Student: Two metal vias, each in an oxide liner, run side by side through silicon. The claim is that a signal on this pair travels at c/n₀, with

n₀ = √[ε_ox acosh(p/(2a)) / ln(b/a)].   (1)

Here c is the speed of light in vacuum, p the centre-to-centre pitch, a the metal radius, b the outer radius of the liner and ε_ox its relative permittivity. I don't believe it. Silicon fills the space between the liners, yet no property of silicon appears. And a thin liner makes n₀ as large as I like.

Lecturer: Then we build a model that contains the silicon and watch it drop out. One current and two voltages will do. The vias run along z without end, in unbounded silicon, with p > 2b. They carry currents +I and −I, and the voltage between them is V. Everything varies as exp[i(ωt − kz)], with ω = 2πf. I define the complex index by N = ck/ω = n − iκ, so that c/n is the phase velocity and κ > 0 means decay along z.

There are four premises. First, the metal is a perfect conductor, so the current flows on its surface and the inductance is the external one. Second, the permeability is μ₀ everywhere, and currents along z in the silicon are left out of the magnetic field. Third, the oxide is a lossless insulator, and the silicon has uniform conductivity σ and relative permittivity ε_Si right up to the liner, with no depletion layer. Fourth, |k|p ≪ 1, and we treat each cross-section as a two-dimensional quasistatic problem.

Student: Start with the acosh. For two wires I would have written ln(p/a).

Lecturer: That would take the current to be uniform round each wire. A perfect conductor admits no normal component of an alternating magnetic field, so the vector potential A_z has to be constant on its surface. Take two circles of radius r centred at x = ±p/2, and put opposite line sources at x = ±s, with s = √(p²/4 − r²). Let r₊ and r₋ be the distances to the sources at +s and −s. The function u = ln(r₋/r₊) obeys Laplace's equation outside the circles. At the point of the right-hand circle with polar angle θ about its centre,

r₋² = (p/2 + s)(p + 2r cos θ),
r₊² = (p/2 − s)(p + 2r cos θ).

The angle cancels in the ratio. Since (p/2 + s)(p/2 − s) = r², the value of u on that circle is

ln[(p/2 + s)/r] = acosh(p/(2r)),

and on the other circle it is the negative of this. The flux of −∇u out of the right-hand circle is 2π.

Write g_a = acosh(p/(2a)) and g_b = acosh(p/(2b)). With r = a, Ampère's law fixes A_z = μ₀Iu/(2π). The magnetic flux per length between the vias is the difference of A_z between them, so the inductance per length is

L = μ₀g_a/π.   (2)

Student: And the electric side? That has two materials in it.

Lecturer: I give it four nodes in a chain: the first metal, the outer surface of its liner, the outer surface of the other liner, and the second metal. Assigning one potential to each outer surface is the model's additional premise, and we shall come back to it.

Each liner is then a coaxial capacitor. A charge q per length gives a radial field q/(2πε₀ε_ox r), whose integral from a to b gives the capacitance per length 2πε₀ε_ox/ln(b/a). The same charge passes through both liners, so they are in series and together have

C = πε₀ε_ox/ln(b/a).   (3)

Between the two middle nodes lies silicon, bounded by two circles of radius b. The same function u, now with r = b, gives its conductance and capacitance per length, which act in parallel:

G = πσ/g_b,   C_s = πε₀ε_Si/g_b.   (4)

Student: So the inductance sees radius a and the silicon sees radius b. Now solve it.

Lecturer: Let V_ox be the voltage across both liners together and V_s the voltage across the silicon, so V = V_ox + V_s. The transverse current per length is the same through both:

J = iωC V_ox = (G + iωC_s)V_s.

Eliminate the two voltages and you have J = YV, with

Y = iωC (1 + iωτ_s)/(1 + iωτ),
τ_s = C_s/G = ε₀ε_Si/σ,
τ = (C + C_s)/G.   (5)

Faraday's law gives dV/dz = −iωLI, and charge conservation gives dI/dz = −YV. For our wave these read kV = ωLI and ikI = YV. They have a nonzero solution when k² = −iωLY, that is,

N² = c²LC (1 + iωτ_s)/(1 + iωτ).   (6)

Now multiply (2) by (3). The factors π cancel and c²μ₀ε₀ = 1, which leaves

c²LC = ε_ox g_a/ln(b/a) = n₀².

So (1) is the limit of (6) as ωτ → 0. The silicon enters through τ_s and τ, and both leave in that limit, because τ_s < τ.

Student: That is algebra. What does the silicon do while it is dropping out?

Lecturer: It carries the transverse current with a vanishing voltage. Its share of the voltage is

V_s/V = iω(C/G)/(1 + iωτ),

which goes to zero with ωτ. That is the meaning of "silicon shorts the electric field". The electric energy is then stored in the liners, while the magnetic energy is spread over the whole region round the vias. The index is set by two different geometries, so it need not lie between the indices of the two materials.

Student: Give me numbers.

Lecturer: Take vias of diameter 5 µm at a pitch of 20 µm, with liners 100 nm thick, in silicon of resistivity 1/σ = 10 Ω cm. For silicon I use ε_Si = 11.7, a compiled room-temperature value listed by the Ioffe Institute. For the liner I assume ε_ox = 3.9, so the results are those of a model oxide. Then a = 2.5 µm and b = 2.6 µm, and

g_a = 2.063,   g_b = 2.023,   ln(b/a) = 0.03922,
L = 825 nH/m,   C = 2.77 nF/m,
G = 15.5 S/m,   C_s = 0.161 nF/m.

Equation (1) gives n₀ = 14.3, larger than both √ε_Si = 3.42 and √ε_ox = 1.97.

For contrast, make the silicon an insulator. As σ → 0, equation (6) tends to

N² = n₀²τ_s/τ = g_a/[ln(b/a)/ε_ox + g_b/ε_Si],

and N = 3.36, which does lie between the two material indices. Conduction in the silicon is what slows the wave.

Student: Then (1) should hold whenever conduction beats displacement current in the silicon, that is, for ωτ_s ≪ 1. That gives me everything well below 1/(2πτ_s) = 15.4 GHz.

Lecturer: No. The silicon has to charge the liners, and the time for that is τ = τ_s(1 + C/C_s). Here τ is 18.2 times τ_s, or 188 ps, and the corner frequency is 1/(2πτ) = 0.844 GHz. Take the square root of (6) in polar form:

|N| = n₀[(1 + ω²τ_s²)/(1 + ω²τ²)]^(1/4),
ψ = [arctan(ωτ) − arctan(ωτ_s)]/2,
n = |N| cos ψ,   κ = |N| sin ψ.   (7)

For our pair this gives:

f = 0.01 GHz:   ωτ = 0.0118,   n = 14.32,   κ = 0.0801
f = 0.1 GHz:   ωτ = 0.118,   n = 14.25,   κ = 0.794
f = 1 GHz:   ωτ = 1.18,   n = 10.60,   κ = 4.51
f = 5 GHz:   ωτ = 5.92,   n = 5.13,   κ = 3.10

At 5 GHz the conduction current in the silicon is still 3.07 times the displacement current, and n has already fallen below half of n₀.

The plot below shows n and κ from (7) against frequency for the same pair, with perfectly conducting vias, 100 nm liners and 10 Ω cm silicon. The phase index leaves the plateau n₀ = 14.3 around 1/(2πτ) = 0.844 GHz, and κ peaks a little above that corner. By 1/(2πτ_s) = 15.4 GHz, the limit you proposed, n is already close to the value 3.36 for insulating silicon.

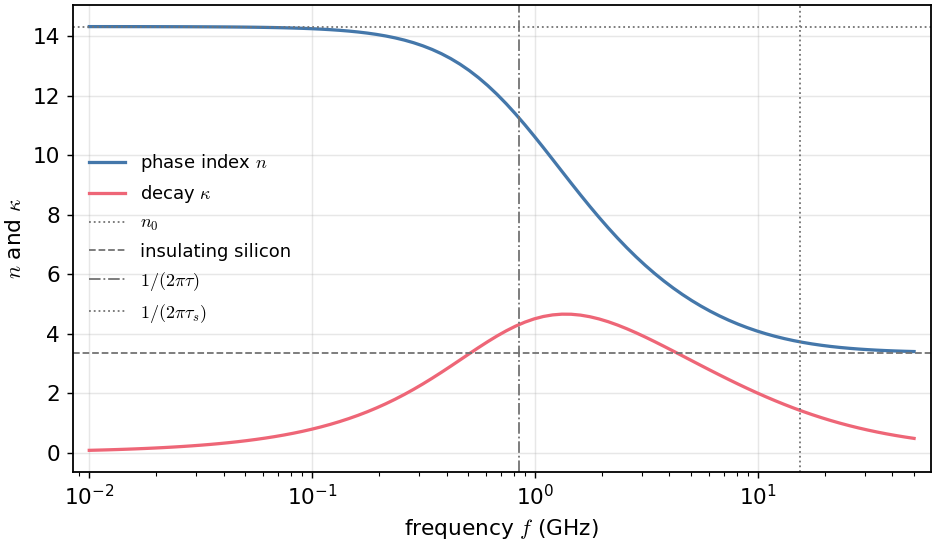

Student: How fast does the model approach (1) at the low end?

Lecturer: Put η = τ_s/τ, here 0.0550, and expand the square root of (6) to second order in ωτ:

N/n₀ ≈ 1 − i(1 − η)ωτ/2 − (1 − η)(3 + η)(ωτ)²/8.

The loss appears at first order, with κ/n₀ ≈ ωC/(2G), and the phase index changes at second order. At 0.1 GHz the expansion puts n below n₀ by 0.506 percent, and (7) gives 0.501 percent.

This also answers your complaint about thin liners. Since C = G(τ − τ_s),

n₀² = c²LG(τ − τ_s) = [σg_a/(ε₀g_b)](τ − τ_s).

As the liner thins, g_b tends to g_a and τ grows in proportion to n₀². You can make n₀ as large as you like, but the frequency range in which it applies shrinks as 1/n₀².

Student: I still think you want it both ways. The silicon conducts well enough to expel the electric field, yet you let the magnetic field through as if it were vacuum.

Lecturer: Those are separate conditions. With the silicon at zero potential, the field along z in it is E_z = −iωA_z, and Ampère's law becomes ∇²A_z = iωμ₀σA_z. For a field that varies on the scale p, the right-hand side is measured against the derivatives on the left by the number ωμ₀σp². My second premise is that this number is small. It rises with σ, whereas ωτ falls with σ, and at a given σ both go to zero with ω.

For our pair μ₀σp² is 2.7 × 10⁻⁵ times τ, so the magnetic condition is met wherever the electric one is. Even at 5 GHz, ωμ₀σp² = 1.6 × 10⁻⁴, and the parameter of the fourth premise is |k|p = 0.013.

Student: Then back to your four nodes. The liner surface facing the other via is closer to it than the far side. Why should the whole surface have one potential? You may have put the answer in by hand.

Lecturer: Drop that premise and look at the general problem. The potential φ obeys Laplace's equation in the oxide and in the silicon. At each outer liner surface the normal component of the total current is continuous:

(σ + iωε₀ε_Si) ∂φ/∂r on the silicon side = iωε₀ε_ox ∂φ/∂r on the oxide side.

As ω/σ → 0, the normal derivative on the silicon side vanishes on both surfaces. A bounded harmonic function with zero normal derivative on all its boundaries is constant, so the entire silicon becomes one equipotential. That argument holds for liners of any shape. If their capacitances per length to this equipotential are C₁ and C₂, and the metals carry opposite charges, the line has C = C₁C₂/(C₁ + C₂).

For the inductance, imagine the bare metals in vacuum, with capacitance per length C_vac. Their electrostatic potential and our A_z solve the same boundary problem, harmonic outside and constant on each metal, with q/ε₀ in one playing the part of μ₀I in the other. Hence LC_vac = μ₀ε₀, and the general statement is

n₀² = c²LC = C/C_vac.   (8)

For circular vias C_vac = πε₀/g_a, which is 13.5 pF/m here. Each liner lies between two concentric equipotential circles, so its field is radial wherever the other via stands, and C is given by (3). The ratio is C/C_vac = 205, whose square root is 14.3. The four-node model and the field problem therefore have the same limit, equation (1). The values at finite ωτ, and the value for insulating silicon, rest on the additional premise and belong to the four-node model.

Student: One more objection. You keep sending the frequency down, and that is where the resistance of a metal matters most beside ωL.

Lecturer: That is the first premise, and we can test it. Give the metal an assumed resistivity ρ_m = 2 × 10⁻⁸ Ω m. At fixed total current a uniform distribution dissipates least, by the Cauchy–Schwarz inequality, so the resistance per length of the pair is at least

R₀ = 2ρ_m/(πa²) = 2040 Ω/m.

Add R₀ in series and keep L at its external value. Then iωL becomes R₀ + iωL, and the right-hand side of (6) is multiplied by 1 − iω_m/ω, where ω_m = R₀/L and ω_m/(2π) = 0.393 GHz.

To recover N = n₀ you now need both ω_m/ω and ωτ to be small. Their product, ω_mτ = 0.465, does not depend on frequency, so the larger of the two is at least √(ω_mτ) = 0.68. They are equal at ω = √(ω_m/τ), or 0.576 GHz, and there the extended model gives n = 12.0 and κ = 7.85. With this assumed metal, these vias and liners, and silicon of resistivity 10 Ω cm, no frequency brings both numbers below one half.

Student: So what does 14.3 describe?

Lecturer: It is c√(LC) for this pair, formed from the external inductance and the two liners in series. It is the index of the travelling wave under the premises we used: perfectly conducting vias, ohmic silicon up to the liners, and ωτ, ωμ₀σp² and |k|p all small compared with 1.